\section*{Two-level-system broadening in glasses}

The transition frequency of a chromophore in a glass wanders because the tunnelling two-level systems (TLS) around it flip. Let $P_0$ be the density of states of the TLS per unit volume and energy, and let the flip of a TLS with asymmetry $\Delta$ and splitting $E$ at distance $r$ shift the frequency by an amount of mean modulus $(\Delta/E)A/r^3$. Frequencies are angular, and every width written $\gamma$ is a half width at half maximum. The temperature is $T$, Euler's constant is $c_{\rm E}$, and $\Gamma$ is the gamma function. Results 1 and 2 hold under premises 1 to 3 below, and result 3 under premises 1 to 4.

\textbf{Result 1.} Over the ensemble of chromophores, the change $\delta\omega$ of the frequency during a waiting time $t_w$ has the Lorentzian distribution
\begin{equation}
L(\delta\omega;\gamma_{\rm sd})=\frac{1}{\pi}\,\frac{\gamma_{\rm sd}}{\delta\omega^2+\gamma_{\rm sd}^2}.
\label{eq:lorentz}
\end{equation}
In the standard tunnelling model the spectral-diffusion width is
\begin{equation}
\gamma_{\rm sd}(t_w)=\frac{\pi^2}{3}AP_0k_BT\,\bigl[\ln(R_*t_w)+\rho_0\bigr],
\qquad 0<\rho_0<\sqrt{\frac{\pi}{R_Tt_w}} .
\label{eq:main}
\end{equation}
Here $R_T\propto T^3$ is the thermal scale of the relaxation rates, defined in premise 2, and
\begin{equation}
R_*=\Bigl(\frac{\pi}{4}\Bigr)^3e^{1-2c_{\rm E}}R_T=0.415\,R_T
\label{eq:rstar}
\end{equation}
equals the maximum relaxation rate $R_{\max}$ of a TLS with splitting $E=1.22\,k_BT$. For $R_Tt_w\gg1$ the width is logarithmic in the waiting time, with a coefficient linear in $T$.

\textbf{Result 2.} If the density of states is $P_0(E/E_r)^\mu$, with a reference energy $E_r$ and $\mu\ge0$, the distribution remains Lorentzian, and for $R_Tt_w\gg1$
\begin{equation}
\gamma_{\rm sd}\simeq\gamma_TI_\mu\ln(R_*t_w),\qquad
\gamma_T=\frac{\pi^2}{3}AP_0k_BT\Bigl(\frac{2k_BT}{E_r}\Bigr)^{\mu}.
\label{eq:mu}
\end{equation}
The pure numbers $I_\mu$ and $R_*/R_T$ are fixed by $\mu$, with $I_0=1$. The coefficient of the logarithm grows as $T^{1+\mu}$.

\textbf{Result 3.} Let $\gamma_h$ be the homogeneous width from causes other than the TLS. The amplitude of the two-pulse echo decays with the pulse separation $\tau$ as $e^{-2\gamma_h\tau}$, whereas a spectral hole read after the time $t_w$ is a Lorentzian of width
\begin{equation}
\gamma_H=2\gamma_h+\gamma_{\rm sd}(t_w),
\label{eq:hole}
\end{equation}
provided that the TLS are slow in the sense
\begin{equation}
\epsilon\,\frac{\gamma_H}{\gamma_h}\ll1,\qquad
\epsilon=\frac{\gamma_T\bar R}{4\gamma_h^2}.
\label{eq:slow}
\end{equation}
The rate $\bar R$ is a thermally weighted integral of $R_{\max}$; for $\mu=0$ it is $\pi^4R_T/64$.

\section*{Premises}

\textbf{1. Tunnelling systems.} In the basis of its two wells a TLS has the Hamiltonian $\frac12(\Delta\sigma_z-\Delta_0\sigma_x)$, where $\sigma_x$ and $\sigma_z$ are Pauli matrices and $\Delta_0$ is the tunnelling energy. Its levels are $\pm E/2$, with $E=(\Delta^2+\Delta_0^2)^{1/2}$. The TLS are scattered independently (Poisson statistics) through an unbounded three-dimensional glass, with mean number
\begin{equation}
dN=P_0\Bigl(\frac{E}{E_r}\Bigr)^{\mu}\,dV\,d\Delta\,\frac{d\Delta_0}{\Delta_0},
\qquad \Delta\ge0,\quad\Delta_0>0 .
\label{eq:density}
\end{equation}
The standard model is $\mu=0$. The wells are labelled so that $\Delta\ge0$; a density defined for both signs of $\Delta$ is therefore $P_0/2$.

\textbf{2. Dynamics.} The state of a TLS is a variable $\xi(t)$, equal to 0 in the lower and 1 in the upper level. The variables of different TLS are independent stationary Markov processes in thermal equilibrium, unaffected by the state of the chromophore. The upward rate is $Rn$ and the downward rate $R(1-n)$, where
\begin{equation}
n=\frac{1}{e^{2y}+1},\qquad y=\frac{E}{2k_BT}.
\end{equation}
The relaxation rate $R$ has the one-phonon form
\begin{equation}
R=\Bigl(\frac{\Delta_0}{E}\Bigr)^2R_{\max},\qquad
R_{\max}=R_T\,y^3\coth y,\qquad
R_T=R_r\Bigl(\frac{2k_BT}{E_r}\Bigr)^3,
\label{eq:rate}
\end{equation}
with a constant $R_r$.

\textbf{3. Coupling.} A TLS at distance $r$ adds to the frequency of the chromophore the term $a/(2r^3)$ times the expectation value of $\sigma_z$ in the occupied level, and this law is taken to hold down to $r=0$. The coefficient $a$ contains the dependence on orientation and may have either sign. It is independent of $r$, $\Delta$, $\Delta_0$ and of the other TLS, and its mean modulus is $A=\langle|a|\rangle$. By the Hellmann--Feynman theorem the expectation value of $\sigma_z$ is $\pm\partial E/\partial\Delta=\pm\Delta/E$ in the upper and the lower level. Hence
\begin{equation}
\omega(t)=\omega_0+\sum_jb_j\,\xi_j(t),\qquad b=\frac{\Delta}{E}\,\frac{a}{r^3},
\label{eq:shift}
\end{equation}
where $\omega_0$ collects the static terms. The quantities $A$, $P_0$ and $R_r$ do not depend on $T$.

\textbf{4. Optical signals.} The fields are weak, and $\omega_0$ is spread over a band much broader than the widths considered. The amplitude of the three-pulse echo with pulse separations $\tau$ and $t_w$, normalised to 1 at $\tau=0$, is taken to be
\begin{equation}
\Phi(\tau,t_w)=e^{-2\gamma_h\tau}\Bigl\langle\exp\Bigl[i\int_0^\tau\omega\,dt-i\int_{\tau+t_w}^{2\tau+t_w}\omega\,dt\Bigr]\Bigr\rangle .
\label{eq:echo}
\end{equation}
The two-pulse echo is the case $t_w=0$. A hole that is burnt and read in times short compared with $t_w$ and long compared with $1/\gamma_h$ has, at detuning $\Omega$ from the burning frequency, the normalised profile
\begin{equation}
H(\Omega)=\frac1\pi\int_0^\infty\Phi(\tau,t_w)\cos\Omega\tau\,d\tau .
\label{eq:profile}
\end{equation}
Angular brackets denote the average over the arrangements and the histories of the TLS.

\section*{Proof}

\subsection*{Step 1. Flip probability of one TLS}

The probability $q$ of the upper level obeys
\begin{equation}
\dot q=Rn(1-q)-R(1-n)q=-R(q-n),
\end{equation}
so that $q(t)=n+[q(0)-n]e^{-Rt}$. A TLS that starts in the lower level, which has weight $1-n$, is found in the upper level after the time $t$ with probability $n(1-e^{-Rt})$. One that starts in the upper level, which has weight $n$, is found in the lower level with probability $(1-n)(1-e^{-Rt})$. Upward and downward changes are thus equally likely. Since $n(1-n)=1/(4\cosh^2y)$, the probability of either is
\begin{equation}
p(t)=\bigl\langle|\xi(t)-\xi(0)|\bigr\rangle=2n(1-n)\bigl(1-e^{-Rt}\bigr)=\frac{1-e^{-Rt}}{2\cosh^2y}.
\label{eq:flip}
\end{equation}
The rates satisfy detailed balance, because the equilibrium fluxes in the two directions both equal $Rn(1-n)$. The stationary process is therefore reversible: a history and its time reverse have the same probability.

\subsection*{Step 2. Average over the arrangements}

Let $X_j$ be a real quantity formed from the history of TLS $j$, by the same rule for every $j$. Suppose that it has a finite mean modulus and that $X$ and $-X$ have the same distribution. The averages needed below have the form $\langle\exp(i\sum_jb_jX_j)\rangle$.

Restrict the positions and energies at first to a region that contains a finite mean number $\bar N$ of TLS. Because the TLS are independent, $N$ of them contribute the factor $g^N$, where $g$ is the average of $e^{ibX}$ for one TLS in the region. The symmetry of $X$ removes the sine, so $g=\langle\cos bX\rangle$. The Poisson distribution of $N$ gives
\begin{equation}
\sum_{N=0}^\infty e^{-\bar N}\frac{\bar N^N}{N!}\,g^N=e^{-\bar N(1-g)} .
\end{equation}
The exponent $\bar N(1-g)$ is the integral of $\langle1-\cos bX\rangle$ with the measure $dN$. This integrand is non-negative, so the restriction can be lifted by monotone convergence:
\begin{equation}
\Bigl\langle\exp\Bigl(i\sum_jb_jX_j\Bigr)\Bigr\rangle=e^{-W},\qquad
W=\int dN\,\langle1-\cos bX\rangle .
\label{eq:poisson}
\end{equation}

\subsection*{Step 3. Integral over the distance}

Write $bX=\beta/r^3$, with $\beta=aX\Delta/E$. The substitution $v=|\beta|/r^3$ turns $4\pi r^2dr$ into $(4\pi/3)|\beta|\,dv/v^2$, and so
\begin{equation}
\int_0^\infty4\pi r^2\Bigl(1-\cos\frac{\beta}{r^3}\Bigr)dr
=\frac{4\pi}{3}|\beta|\int_0^\infty\frac{1-\cos v}{v^2}\,dv
=\frac{2\pi^2}{3}|\beta| .
\label{eq:radial}
\end{equation}
An integration by parts has reduced the integral over $v$ to the Dirichlet integral $\int_0^\infty(\sin v/v)\,dv=\pi/2$. The coefficient $a$ is independent of $X$, so $\langle|\beta|\rangle=A(\Delta/E)\langle|X|\rangle$, and
\begin{equation}
W=\frac{2\pi^2}{3}AP_0\int_0^\infty d\Delta\int_0^\infty\frac{d\Delta_0}{\Delta_0}\,
\Bigl(\frac{E}{E_r}\Bigr)^{\mu}\frac{\Delta}{E}\,\langle|X|\rangle .
\label{eq:wdelta}
\end{equation}
The distribution of $a$ has entered through the single number $A$.

\subsection*{Step 4. Splitting and rate as variables}

Put $x=R/R_{\max}$, which lies between 0 and 1. By \eqref{eq:rate}, $\Delta_0=E\sqrt x$ and $\Delta=E\sqrt{1-x}$. The Jacobian is
\begin{equation}
\frac{\partial(\Delta,\Delta_0)}{\partial(E,x)}
=\frac{E\sqrt{1-x}}{2\sqrt x}+\frac{E\sqrt x}{2\sqrt{1-x}}
=\frac{E}{2\sqrt{x(1-x)}},
\end{equation}
which gives
\begin{equation}
\frac{d\Delta\,d\Delta_0}{\Delta_0}=\frac{dE\,dx}{2x\sqrt{1-x}} .
\end{equation}
The factor $\Delta/E=\sqrt{1-x}$ of the coupling cancels the square root. At fixed $E$ one has $dx/x=dR/R$, and \eqref{eq:wdelta} becomes
\begin{equation}
W=\frac{\pi^2}{3}AP_0\int_0^\infty dE\,\Bigl(\frac{E}{E_r}\Bigr)^{\mu}\int_0^{R_{\max}}\frac{dR}{R}\,\langle|X|\rangle .
\label{eq:master}
\end{equation}
Every decade of rates below $R_{\max}$ thus carries the same weight.

\subsection*{Step 5. The Lorentzian}

Choose $X=\tau[\xi(t_w)-\xi(0)]$, with real $\tau$. This quantity is symmetric by step 1, and $\langle|X|\rangle=|\tau|\,p(t_w)$. By \eqref{eq:shift}, $\sum_jb_jX_j=\tau\,\delta\omega$, so \eqref{eq:poisson} is the characteristic function of the frequency change:
\begin{equation}
\langle e^{i\tau\delta\omega}\rangle=e^{-\gamma_{\rm sd}|\tau|},\qquad
\gamma_{\rm sd}(t_w)=\frac{\pi^2}{3}AP_0\int_0^\infty dE\,\Bigl(\frac{E}{E_r}\Bigr)^{\mu}\int_0^{R_{\max}}\frac{dR}{R}\,p(t_w).
\label{eq:char}
\end{equation}
Fourier inversion gives the distribution
\begin{equation}
\frac1{2\pi}\int_{-\infty}^\infty e^{-i\tau\delta\omega-\gamma_{\rm sd}|\tau|}\,d\tau
=\frac1\pi\,\mathrm{Re}\,\frac{1}{\gamma_{\rm sd}+i\,\delta\omega},
\end{equation}
which is \eqref{eq:lorentz}. The shape follows from the proportionality of \eqref{eq:radial} to $|\beta|$, and it holds for every $t_w$ and $\mu$.

To evaluate the width, insert \eqref{eq:flip} and substitute $u=Rt_w$. The integral over rates is then expressed by the function
\begin{equation}
\mathrm{Ein}(s)=\int_0^s\frac{1-e^{-u}}{u}\,du .
\label{eq:ein}
\end{equation}
In the integral over energies $dE=2k_BT\,dy$, and this factor 2 cancels the factor $\frac12$ of \eqref{eq:flip}. With $\gamma_T$ from \eqref{eq:mu},
\begin{equation}
\gamma_{\rm sd}(t_w)=\gamma_T\int_0^\infty\frac{y^\mu}{\cosh^2y}\,\mathrm{Ein}\bigl(z\,y^3\coth y\bigr)\,dy,
\qquad z=R_Tt_w .
\label{eq:full}
\end{equation}

\subsection*{Step 6. The logarithm and its remainder}

The function \eqref{eq:ein} obeys the standard identity
\begin{equation}
\mathrm{Ein}(s)=\ln s+c_{\rm E}+\mathrm{E}_1(s),\qquad
\mathrm{E}_1(s)=\int_s^\infty\frac{e^{-u}}{u}\,du .
\end{equation}
It splits \eqref{eq:full} into three terms,
\begin{equation}
\gamma_{\rm sd}=\gamma_T\bigl[I_\mu\ln z+J_\mu+\rho_\mu(z)\bigr],
\label{eq:split}
\end{equation}
where
\begin{align}
I_\mu&=\int_0^\infty\frac{y^\mu}{\cosh^2y}\,dy,\\
J_\mu&=\int_0^\infty\frac{y^\mu}{\cosh^2y}\,\bigl(c_{\rm E}+3\ln y+\ln\coth y\bigr)\,dy,\label{eq:j}\\
\rho_\mu(z)&=\int_0^\infty\frac{y^\mu}{\cosh^2y}\,\mathrm{E}_1\bigl(z\,y^3\coth y\bigr)\,dy .
\end{align}
The first two terms combine to $I_\mu\ln(R_*t_w)$ with the definition
\begin{equation}
R_*=R_T\exp(J_\mu/I_\mu).
\label{eq:rdef}
\end{equation}

The function $\mathrm{E}_1$ is positive and decreasing. For $y>0$ one has $\cosh y>1$ and $\tanh y<y$, hence $y^3\coth y>y^2$. These inequalities, followed by an integration by parts, give
\begin{equation}
0<\rho_\mu<\int_0^\infty y^\mu\,\mathrm{E}_1(zy^2)\,dy
=\frac{2}{1+\mu}\int_0^\infty y^\mu e^{-zy^2}dy
=\frac{\Gamma\bigl(\frac{1+\mu}{2}\bigr)}{(1+\mu)\,z^{(1+\mu)/2}} .
\label{eq:remainder}
\end{equation}
The remainder vanishes as $z\to\infty$, which proves \eqref{eq:mu}. For $\mu=0$ the bound is $\sqrt{\pi/z}$, as stated in \eqref{eq:main}.

\subsection*{Step 7. The constants}

The function $1/\cosh^2y$ is the derivative of $-2/(e^{2y}+1)$. For $\mu>0$, an integration by parts and the integral representation of the Dirichlet eta function $\eta(\mu)=(1-2^{1-\mu})\zeta(\mu)$, where $\zeta$ is Riemann's function, yield
\begin{equation}
I_\mu=2\mu\int_0^\infty\frac{y^{\mu-1}}{e^{2y}+1}\,dy=2^{1-\mu}\,\Gamma(1+\mu)\,\eta(\mu).
\label{eq:imu}
\end{equation}
Both $I_\mu$ and the last expression are analytic at $\mu=0$, so their equality extends to that point. The known values $\eta(0)=\frac12$, $\eta'(0)=\frac12\ln(\pi/2)$ and $\Gamma'(1)=-c_{\rm E}$ give $I_0=1$ and
\begin{equation}
\int_0^\infty\frac{\ln y}{\cosh^2y}\,dy=\frac{dI_\mu}{d\mu}\bigg|_{\mu=0}
=-\ln2-c_{\rm E}+\ln\frac\pi2=\ln\frac\pi4-c_{\rm E}.
\end{equation}
With $u=\tanh y$, the last term of \eqref{eq:j} at $\mu=0$ is $-\int_0^1\ln u\,du=1$. Therefore
\begin{equation}
J_0=1-2c_{\rm E}+3\ln\frac\pi4 ,
\end{equation}
and \eqref{eq:rdef} becomes \eqref{eq:rstar}. The function $y^3\coth y$ increases monotonically from zero and takes the value $R_*/R_T$ at $y=0.609$. Thus $R_*=R_{\max}$ at $E=1.22\,k_BT$, which completes result 1.

\subsection*{Step 8. Dependence on temperature}

Differentiation of \eqref{eq:full} gives the growth of the width per unit of $\ln t_w$:
\begin{equation}
\frac{\partial\gamma_{\rm sd}}{\partial\ln t_w}
=\gamma_T\int_0^\infty\frac{y^\mu}{\cosh^2y}\bigl(1-e^{-zy^3\coth y}\bigr)\,dy
\;\longrightarrow\;\gamma_TI_\mu\qquad(z\to\infty).
\label{eq:slope}
\end{equation}
This limit is independent of $R_r$ and proportional to $T^{1+\mu}$, which completes result 2. The width itself also depends on $T$ through $R_*\propto T^3$. Its logarithmic form \eqref{eq:mu} has, at fixed $t_w$, the local exponent
\begin{equation}
\frac{\partial\ln\gamma_{\rm sd}}{\partial\ln T}=1+\mu+\frac{3}{\ln(R_*t_w)} .
\label{eq:exponent}
\end{equation}

\subsection*{Step 9. Echo and hole}

In \eqref{eq:echo} the static frequency $\omega_0$ cancels, and the phase is $\sum_jb_jX_j$ with
\begin{equation}
X=\int_0^\tau\xi\,dt-\int_{\tau+t_w}^{2\tau+t_w}\xi\,dt .
\end{equation}
Reversing time about the middle of the pulse sequence changes the sign of $X$. By the reversibility shown in step 1, $X$ is symmetric, so $\Phi=e^{-2\gamma_h\tau-W}$ with $W$ given by \eqref{eq:master}. Separate the change during the waiting time from the changes during the two intervals of length $\tau$:
\begin{equation}
X=\tau\bigl[\xi(\tau)-\xi(\tau+t_w)\bigr]
+\int_0^\tau\bigl[\xi(t)-\xi(\tau)\bigr]dt
-\int_{\tau+t_w}^{2\tau+t_w}\bigl[\xi(t)-\xi(\tau+t_w)\bigr]dt .
\end{equation}
The first term has the mean modulus $\tau p(t_w)$, and each integral has a mean modulus of at most $\int_0^\tau p(t)\,dt$. Apply the triangle inequality and integrate with the positive weight of \eqref{eq:master}. By \eqref{eq:char} this integration turns $p$ into $\gamma_{\rm sd}$, so that
\begin{equation}
\bigl|W-\gamma_{\rm sd}(t_w)\,\tau\bigr|\le2\int_0^\tau\gamma_{\rm sd}(t)\,dt .
\end{equation}
Since $1-e^{-u}\le u$, one has $\mathrm{Ein}(s)\le s$, and \eqref{eq:full} gives $\gamma_{\rm sd}(t)\le\gamma_T\bar Rt$ with
\begin{equation}
\bar R=R_T\int_0^\infty\frac{y^{3+\mu}\coth y}{\cosh^2y}\,dy
=R_T\int_0^\infty\frac{2y^{3+\mu}}{\sinh2y}\,dy .
\end{equation}
For $\mu=0$, the expansion $1/\sinh2y=2\sum_{k\ge0}e^{-2(2k+1)y}$ gives $\bar R/R_T=\frac32\sum_{k\ge0}(2k+1)^{-4}=\pi^4/64$. The bound on the exponent is now
\begin{equation}
\bigl|W-\gamma_{\rm sd}(t_w)\,\tau\bigr|\le\gamma_T\bar R\,\tau^2=\epsilon\,(2\gamma_h\tau)^2 .
\label{eq:bound}
\end{equation}

For the two-pulse echo, $\gamma_{\rm sd}(0)=0$. Up to the decay time $\tau=1/(2\gamma_h)$ the TLS then add at most $\epsilon$ to the exponent. Condition \eqref{eq:slow} implies $\epsilon\ll1$, because $\gamma_H\ge2\gamma_h$. The amplitude therefore decays as $e^{-2\gamma_h\tau}$ and the intensity as $e^{-4\gamma_h\tau}$.

For the hole, replacing $W$ by $\gamma_{\rm sd}\tau$ in \eqref{eq:profile} gives $L(\Omega;\gamma_H)$, with the width \eqref{eq:hole}. Both exponents are non-negative, so $|e^{-W}-e^{-\gamma_{\rm sd}\tau}|\le|W-\gamma_{\rm sd}\tau|$. Relative to the peak height $1/(\pi\gamma_H)$, the error of the replacement at any detuning obeys
\begin{equation}
\frac{|H(\Omega)-L(\Omega;\gamma_H)|}{L(0;\gamma_H)}
\le\gamma_H\gamma_T\bar R\int_0^\infty\tau^2e^{-2\gamma_h\tau}d\tau
=\epsilon\,\frac{\gamma_H}{\gamma_h}.
\label{eq:holebound}
\end{equation}
This proves result 3. The hole exceeds the width $2\gamma_h$ inferred from the echo by the factor $1+\gamma_{\rm sd}/(2\gamma_h)$.

\section*{Numerical illustration: echo and hole width of a dye in a glass}

A model of a dye in an organic glass stands here for cresyl violet in ethanol glass. Its parameters are assumed, and the results belong to the model. The assumed values are $P_0=1 \times 10^{45}\ \mathrm{J^{-1}\,m^{-3}}$, $A/2\pi=1000\ \mathrm{GHz\,nm^3}$, $R_r=1 \times 10^{6}\ \mathrm{s^{-1}}$ with $E_r/k_B=1\ \mathrm{K}$, and $\gamma_h/2\pi=100\ \mathrm{MHz}$. The temperature is $T=1\ \mathrm{K}$.

For $\mu=0$, equations \eqref{eq:mu}, \eqref{eq:rate} and \eqref{eq:rstar} give $\gamma_T/2\pi=45.4\ \mathrm{MHz}$, $R_T=8.00 \times 10^{6}\ \mathrm{s^{-1}}$ and $R_*=3.32 \times 10^{6}\ \mathrm{s^{-1}}$. The parameter of \eqref{eq:slow} is $\epsilon=0.0022$. The intensity of the two-pulse echo decays with the time constant $1/(4\gamma_h)=0.398\ \mathrm{ns}$. Without spectral diffusion, this decay would correspond to a hole whose full width in ordinary frequency is $2\gamma_h/\pi=400\ \mathrm{MHz}$. The table lists the logarithmic term of \eqref{eq:main}, the full width $\gamma_H/\pi$ of the hole, and the ratio of this width to the one inferred from the echo.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_w$ (s) & $\gamma_{\rm sd}/2\pi$ (MHz) & $\gamma_H/\pi$ (GHz) & $\gamma_H/2\gamma_h$\\
\hline
$0.001$ & $368$ & $1.14$ & $2.84$\\
$0.1$ & $577$ & $1.55$ & $3.89$\\
$10$ & $787$ & $1.97$ & $4.93$\\
$1000$ & $996$ & $2.39$ & $5.98$\\
\hline
\end{tabular}
\end{center}

The bound on the omitted remainder is largest in the first row, where it amounts to $0.90\ \mathrm{MHz}$ in $\gamma_{\rm sd}/2\pi$. The bound \eqref{eq:holebound} on the departure from a Lorentzian is largest in the last row, where it is $2.6$ percent of the peak height.

The hole becomes wider and shallower at constant area as the waiting time grows, and already at $t_w=0.001\ \mathrm{s}$ it is 2.84 times as wide as the line inferred from the echo. The figure shows the Lorentzian $L(\Omega;\gamma_H)$, normalised in ordinary frequency, for the four waiting times of the table and for $\gamma_{\rm sd}=0$, with $\mu=0$, $T=1\ \mathrm{K}$ and $\gamma_h/2\pi=100\ \mathrm{MHz}$. Each factor of 100 in $t_w$ adds the same 0.42 GHz to the full width.

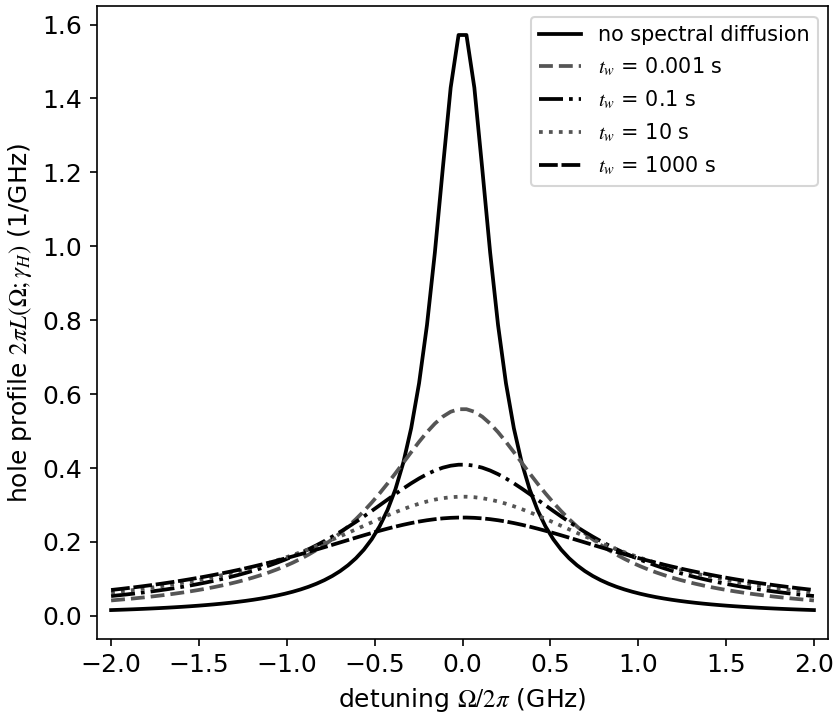

By \eqref{eq:slope}, each decade of waiting time adds $105\ \mathrm{MHz}$ to $\gamma_{\rm sd}/2\pi$, and this increment doubles when the temperature is doubled. With an assumed exponent $\mu=0.3$ and the other parameters unchanged, \eqref{eq:imu} gives $I_\mu=0.824$, and the increment is $106\ \mathrm{MHz}$ per decade. It then follows a power of $T$ with exponent $1.3$ and grows by the factor $2.46$ when the temperature is doubled. At $t_w=10\ \mathrm{s}$ the local exponent \eqref{eq:exponent} of the width $\gamma_{\rm sd}$ itself is $1.17$ for $\mu=0$ and $1.47$ for $\mu=0.3$.